**Subject: Interpolating the phonon-emission table near threshold**

Hi Leila,

Use cells $0.03\,\omega$ wide just above the threshold, and interpolate in $\sqrt{E/\omega-1}$, not in $E$. Here $E$ is the electron energy and $\omega$ the optical-phonon energy. I tested both rules against the first-order emission formula for a model bulk polar semiconductor at 300 K.

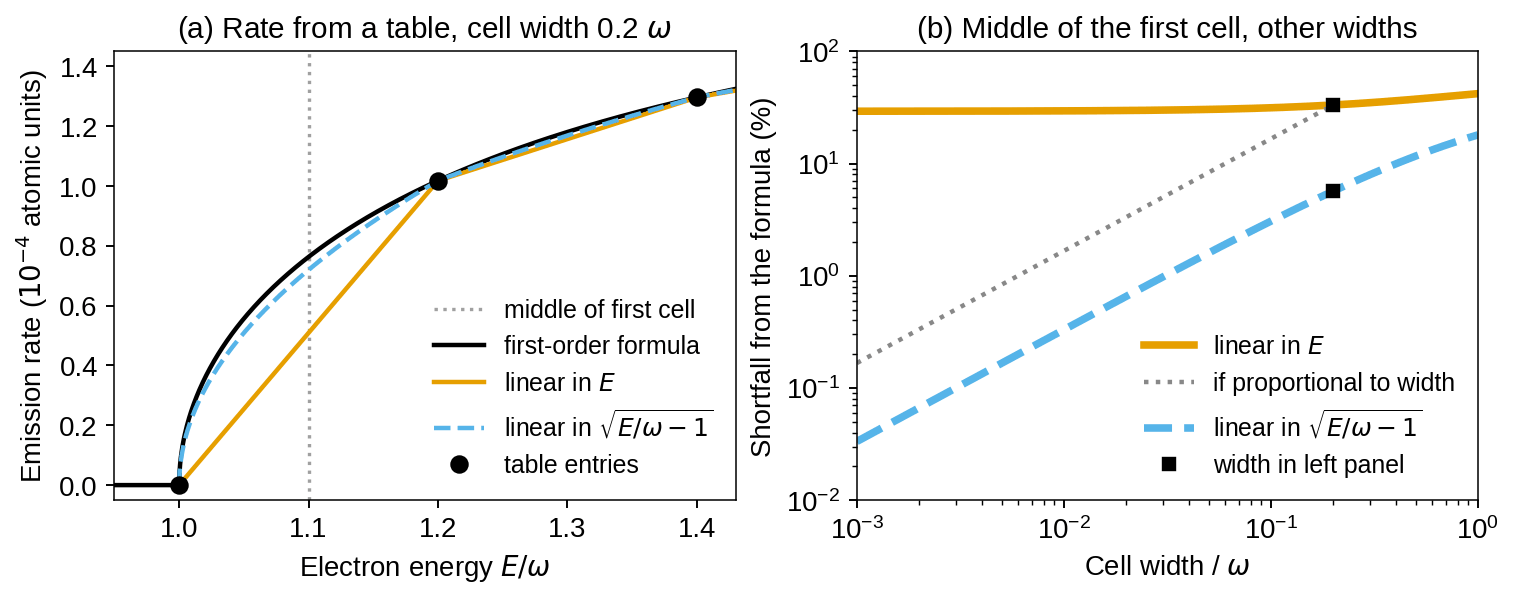

**Why the variable matters more than the grid**

In (b), follow the orange line from right to left and see what a thousandfold finer grid buys you. The reason is the shape of the black curve in (a): it starts as a square root. Halfway through a narrow first cell, the formula has reached $1/\sqrt2\approx0.71$ of the next entry, while a straight line gives 0.50. That ratio stays the same however narrow the cell.

The square-root variable removes this mismatch. What remains shrinks in step with the cell width, as the dashed blue line shows. At $0.03\,\omega$ it is 1% mid-cell and at worst about 2%, just above threshold; for another tolerance, read across at half your own level.

One caution: this 2% is the table's fidelity to the formula. So close to threshold, scattering is frequent enough to blur the onset itself, so the true rate may differ by more. I wouldn't pay for a finer grid there.

Best,
Tomasi